Exhaustion front in a packed solid-precursor bed

A carrier gas enters a packed bed of solid precursor free of precursor vapour and picks up vapour as it passes the grains. The solid near the inlet is consumed first, so the zone in which the gas becomes loaded moves towards the outlet. The derivation below gives the outlet saturation as a function of time, and from it the moment at which the source must be changed.

1. Premises and symbols

Position x runs from the inlet, x = 0, to the outlet, x = L. Time t starts with the carrier flow.

c(x,t): moles of precursor vapour per gas volume
cs: value of c in equilibrium with the solid
n(x,t): moles of solid per bed volume
ns: initial value of n, the same everywhere
u: superficial velocity, that is, gas volume flow divided by the full bed cross-section
k: transfer coefficient for sublimation, in m/s
a0: initial sublimation area per bed volume

The premises are:

(a) Plug flow: all quantities are uniform over the cross-section, and vapour moves along x by convection with u, without axial diffusion.
(b) Dilute vapour at uniform temperature and pressure: the sublimed vapour does not change u, and cs is constant.
(c) Quasi-steady vapour: accumulation of vapour in the voids is set to zero in the vapour balance.
(d) The sublimation area per bed volume is proportional to the remaining solid, a = a0 n/ns.
(e) The sublimation rate per area is k(cs − c), with constant k. The solid stays where it was packed.

2. The two balances

By (d) and (e), the sublimation rate per bed volume is

r = k a0 (n/ns)(cs − c).

Consider a slice of bed of thickness dx and unit cross-section. Gas brings in u c(x) moles per time and carries out u c(x + dx). By (c) the difference equals r dx. The solid in the slice loses the same amount. Hence

u ∂c/∂x = k a0 (n/ns)(cs − c)
∂n/∂t = −k a0 (n/ns)(cs − c).

The conditions are c = 0 at x = 0 and n = ns at t = 0.

3. Scaled form

Define the saturation s = c/cs, the remaining solid fraction f = n/ns, and

ζ = k a0 x/u
T = k a0 cs t/ns.

Here T is a scaled time, not a temperature. At the outlet ζ has the value Z = k a0 L/u. Dividing the vapour balance by k a0 cs, and the solid balance by the same quantity, gives

∂s/∂ζ = f(1 − s)
∂f/∂T = −f(1 − s)

with s(0,T) = 0 and f(ζ,0) = 1.

It is convenient to use the undersaturation w = 1 − s. Since ∂w/∂ζ = −∂s/∂ζ, the pair becomes

∂w/∂ζ = −f w
∂f/∂T = −f w

with w(0,T) = 1. The two right-hand sides are equal, so ∂f/∂T = ∂w/∂ζ.

4. Reduction to one ordinary differential equation

Let q be the scaled amount of solid still lying upstream of ζ:

q(ζ,T) = ∫ f(ζ′,T) dζ′, from ζ′ = 0 to ζ.

At fixed T, the first equation is linear in w. With w = 1 at the inlet its solution is

w = exp(−q).

The undersaturation at any position is therefore set by the solid that the gas has already passed.

Now differentiate q with respect to T at fixed ζ, and use ∂f/∂T = ∂w/∂ζ:

∂q/∂T = ∫ ∂f/∂T dζ′ = ∫ ∂w/∂ζ′ dζ′ = w(ζ,T) − w(0,T) = exp(−q) − 1.

This contains no derivative with respect to ζ. At each position it is an ordinary differential equation in T. Its starting value follows from f = 1 at T = 0, which gives q(ζ,0) = ζ.

To solve it, set y = exp(q). Then

∂y/∂T = y ∂q/∂T = y(1/y − 1) = 1 − y,

and y = exp(ζ) at T = 0. The difference y − 1 decays exponentially, so

y = 1 + (exp(ζ) − 1) exp(−T).

5. Saturation and remaining solid

Since w = 1/y, the saturation is s = 1 − 1/y = (y − 1)/y. Inserting y and multiplying numerator and denominator by exp(T) gives

s(ζ,T) = (exp(ζ) − 1)/(exp(ζ) + exp(T) − 1).

The remaining solid fraction is f = ∂q/∂ζ = (1/y) ∂y/∂ζ, or

f(ζ,T) = exp(ζ)/(exp(ζ) + exp(T) − 1).

At the outlet, ζ = Z, the result is

c(L,t)/cs = (exp(Z) − 1)/(exp(Z) + exp(T) − 1),
Z = k a0 L/u, T = k a0 cs t/ns.

At T = 0 this reduces to 1 − exp(−Z), the saturation reached by a fresh bed. As T grows without limit it tends to zero, because the bed empties.

6. Motion of the front

Mark the front by the position ζh at which s = 1/2. Setting the numerator equal to half the denominator gives exp(ζh) = 1 + exp(T), so

ζh = ln(1 + exp(T)).

Differentiating and restoring dimensions gives the front speed

dxh/dt = (u cs/ns)/(1 + exp(−T)).

It rises from half of u cs/ns at the start towards u cs/ns. This limiting speed does not contain k or a0: it is the ratio of the flux carried by saturated gas to the solid stored per bed volume.

7. Change-out time and solid left behind

Suppose the process accepts an outlet saturation down to s*, where 0 < s* < 1 − exp(−Z). Solving the outlet formula for exp(T) gives

exp(T*) = (exp(Z) − 1)(1 − s*)/s*,

and therefore

t* = [ns/(k a0 cs)] ln[(exp(Z) − 1)(1 − s*)/s*].

The solid left at that moment follows from w = exp(−q) at the outlet. There 1 − s* = exp(−q), and the initial value of q was Z. The fraction of the initial charge left in the bed is

φ* = q/Z = ln[1/(1 − s*)]/Z.

Multiplying by ns L gives the moles left per bed cross-section, (ns u/(k a0)) ln[1/(1 − s*)]. This does not contain L. At fixed u, k, a0, ns and s*, a longer bed leaves the same amount behind, which is a smaller fraction of its charge.

The duration of the decline also follows. For 1/2 < s* < 1 − exp(−Z), the scaled time between outlet saturations s* and 1 − s* is the difference of two values of T*:

ΔT = 2 ln[s*/(1 − s*)].

The corresponding time is Δt = ΔT ns/(k a0 cs). It contains neither L nor u.

8. Numerical illustration: hafnium tetrachloride in nitrogen

Take a model bed of hafnium tetrachloride at 170 °C, with nitrogen carrier at a total pressure of 100 torr. The bed length is L = 0.1 m and the superficial velocity at bed conditions is u = 0.1 m/s. The following parameters are assumed:

equilibrium vapour pressure: 1 torr
initial solid per bed volume: ns = 6000 mol/m³
transfer coefficient: k = 0.02 m/s
initial area per bed volume: a0 = 1000 1/m

The results below are those of this model.

The ideal gas law, with vapour pressure ps, gas constant R and absolute temperature Θ, gives

cs = ps/(RΘ) = 0.0362 mol/m³.

The mole fraction of precursor in saturated gas is 1 percent. Even if the whole bed volume held saturated vapour, that vapour would amount to a fraction 6.03 × 10⁻⁶ of the initial solid.

The scaled length is

Z = k a0 L/u = 20,

so the fresh bed falls short of full saturation by exp(−Z) = 2.06 × 10⁻⁹. The unit of scaled time corresponds to

ns/(k a0 cs) = 2.30 h.

Let the process require an outlet saturation of at least s* = 0.9. Then

T* = ln[(exp(Z) − 1)(1 − s*)/s*] = 17.80
t* = 41.0 h.

At this moment the fraction of the charge still in the bed is

φ* = ln[1/(1 − s*)]/Z = 0.115, or 11.5 percent.

If the flow continues, the outlet saturation falls from 0.9 to 0.1 within a further

Δt = 10.1 h.

For comparison, dividing the whole charge by the delivery rate of fully saturated gas gives ns L/(u cs) = 46.1 h. The model bed reaches its change-out limit 5.06 h before that time.

A longer bed holds its outlet saturation for longer than a shorter one, but the decline that follows is equally steep. The outlet saturation c(L,t)/cs is plotted against time for L = 0.05, 0.1 and 0.15 m, with u = 0.1 m/s and the other parameters of the model bed held fixed. The horizontal line marks the limit s* = 0.9, which each curve crosses at the change-out time of that bed.

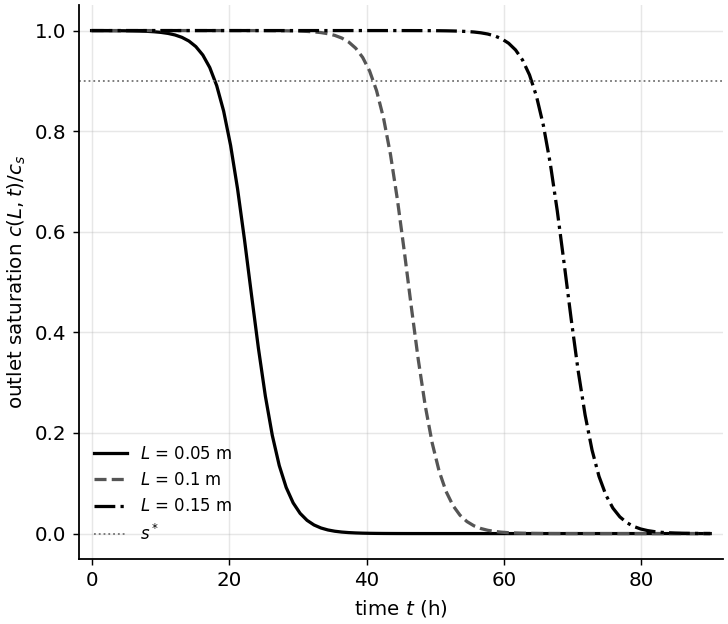

